Dear colleague,

Turning the magnetisation of an insulating magnet can change the resistance of a metal film with a spin Hall effect on top of it, although no charge enters the magnet. The problem below puts a number on this for a model bilayer of the platinum on yttrium iron garnet kind.

\paragraph{Problem.}
A metal film of thickness $t=5$ nm lies on a magnetic insulator. It is patterned into a bar of length $L=0.1$ mm and width $w=0.01$ mm, and carries a fixed current $I=1$ mA along $x$. The model has four assumed parameters: conductivity $\sigma=4$ mS/nm, spin diffusion length $\lambda=1.5$ nm, spin Hall angle $\theta=0.1$, and real mixing conductance per area $G=0.5$ mS/nm$^2$. By how much does the voltage along the bar change when the unit magnetisation $\mathbf m$ turns from $x$ to $y$?

\paragraph{Conventions.}
Let $z$ run from the interface, $z=0$, to the free surface, $z=t$. The field $E$ points along $x$ and is uniform, so the spin current that flows along $z$ is polarised along $y$. Write $u=\varphi_\uparrow-\varphi_\downarrow$ for the difference of the two spin electrochemical potentials, each divided by the electron charge and so measured in volts. With the spin current $j_s=j_\uparrow-j_\downarrow$ in charge units, the transport equations are
\begin{equation}
j_c=\sigma E-\frac{\theta\sigma}{2}\,u',\qquad
j_s=-\frac{\sigma}{2}\,u'-\theta\sigma E .
\end{equation}
With $E$ and $-u'/2$ as the forces, the cross coefficients are $\theta\sigma$ in $j_c$ and $-\theta\sigma$ in $j_s$, opposite in sign as Onsager's relations require when $E$ is even and $u$ odd under time reversal. Here $\sigma$ is the conductivity at $u'=0$. Spin relaxation gives $u''=u/\lambda^2$.

\paragraph{Boundary conditions.}
No spin leaves through the free surface, so $j_s(t)=0$. I take the magnet to absorb only spin transverse to $\mathbf m$, and define $G$ by the absorbed current $Gu(0)$ for $\mathbf m\perp y$. This current flows towards $-z$. Both orientations are then covered by
\begin{equation}
j_s(0)=-\gamma\,u(0),\qquad
\gamma=\begin{cases}G,&\mathbf m\perp y,\\ 0,&\mathbf m\parallel y.\end{cases}
\end{equation}
Because $G$ is real, the interface does not rotate the polarisation away from $y$, and one function $u(z)$ suffices.

\paragraph{Solution for the spin accumulation.}
Set $k=2\lambda\gamma/\sigma$, $C=\cosh(t/\lambda)$ and $S=\sinh(t/\lambda)$. The boundary conditions become
\begin{equation}
\lambda u'(0)=-2\theta\lambda E+k\,u(0),\qquad \lambda u'(t)=-2\theta\lambda E ,
\end{equation}
and they fix
\begin{equation}
u(z)=2\theta\lambda E\left[a\cosh\frac z\lambda+(ka-1)\sinh\frac z\lambda\right],\qquad
a=\frac{C-1}{S+kC}.
\end{equation}

\paragraph{From accumulation to resistance.}
Averaging $j_c$ over the thickness needs only the difference $u(t)-u(0)$. With $C^2-S^2=1$ the effective conductivity is
\begin{equation}
\sigma_k=\sigma\left[1+\theta^2\frac{\lambda}{t}F_k\right],\qquad
F_k=\frac{2(C-1)+kS}{S+kC}.
\end{equation}
Subtracting the two orientations, and using $(C-1)/S=\tanh(t/2\lambda)$, we get
\begin{equation}
F_0-F_k=\frac{k\tanh^2(t/2\lambda)}{1+k\coth(t/\lambda)} .
\end{equation}
From here on $k=2\lambda G/\sigma$. Let $\rho_\perp=1/\sigma_k$ and $\rho_\parallel=1/\sigma_0$ be the resistivities for $\mathbf m\perp y$ and $\mathbf m\parallel y$. To order $\theta^2$, their difference in units of $1/\sigma$ is
\begin{equation}
r=\sigma(\rho_\perp-\rho_\parallel)
=\theta^2\,\frac{\lambda}{t}\,
\frac{2\lambda G\tanh^2(t/2\lambda)}{\sigma+2\lambda G\coth(t/\lambda)} .
\end{equation}
Since $r>0$, the resistance is lower when $\mathbf m$ lies along the spin polarisation. An absorbing interface reduces the spin accumulation difference across the film, and with it the extra charge current that this difference drives.

\paragraph{Numbers.}
The interface parameter is
\begin{equation}
k=\frac{2\,(1.5\ \mathrm{nm})(0.5\ \mathrm{mS/nm^2})}{4\ \mathrm{mS/nm}}=0.375,
\end{equation}
and $t/\lambda=3.33$. Hence
\begin{equation}
r=(0.1)^2\;\frac{1.5\ \mathrm{nm}}{5\ \mathrm{nm}}\;
\frac{0.375\,\tanh^2(1.67)}{1+0.375\,\coth(3.33)}
=0.0709\,\% .
\end{equation}
The voltage scale of the bar is
\begin{equation}
V_0=\frac{IL}{\sigma wt}
=\frac{(1\ \mathrm{mA})(0.1\ \mathrm{mm})}
{(4\ \mathrm{mS/nm})(0.01\ \mathrm{mm})(5\ \mathrm{nm})}
=500\ \mathrm{mV},
\end{equation}
so that
\begin{equation}
V_\perp-V_\parallel=rV_0=0.354\ \mathrm{mV}.
\end{equation}
Turning $\mathbf m$ from $x$ to $y$ therefore lowers your voltage reading by 0.354 mV in this model. Starting from $\mathbf m$ along $z$ gives the same drop, because $z$ is also perpendicular to the polarisation.

The relative resistance change $r$, to order $\theta^2$, is plotted against the film thickness $t$ for three values of $G$, with $\sigma=4$ mS/nm, $\lambda=1.5$ nm and $\theta=0.1$ held fixed. For the $G$ of the problem it peaks at $t=3.3$ nm, so your film is somewhat thicker than the optimum. A larger $G$ raises $r$ at every thickness shown.

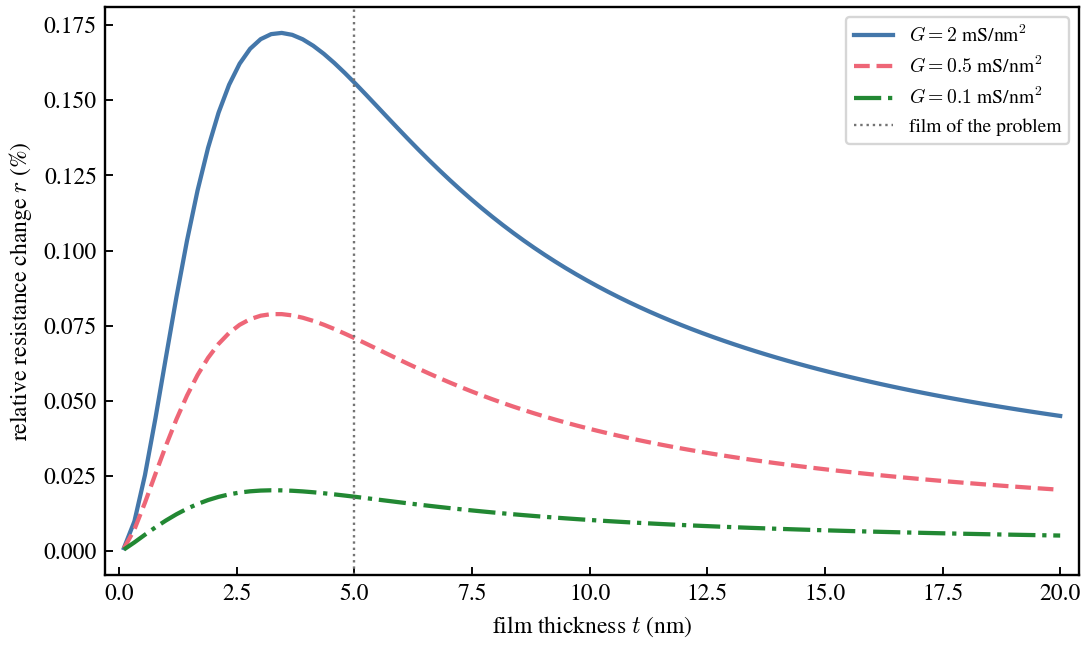

You can check the expansion in $\theta$ by keeping the denominators:
\begin{equation}
V_\perp-V_\parallel=\frac{IL}{wt}\left(\frac1{\sigma_k}-\frac1{\sigma_0}\right)=0.351\ \mathrm{mV}.
\end{equation}
This differs from the order-$\theta^2$ value by 1.0\,\%.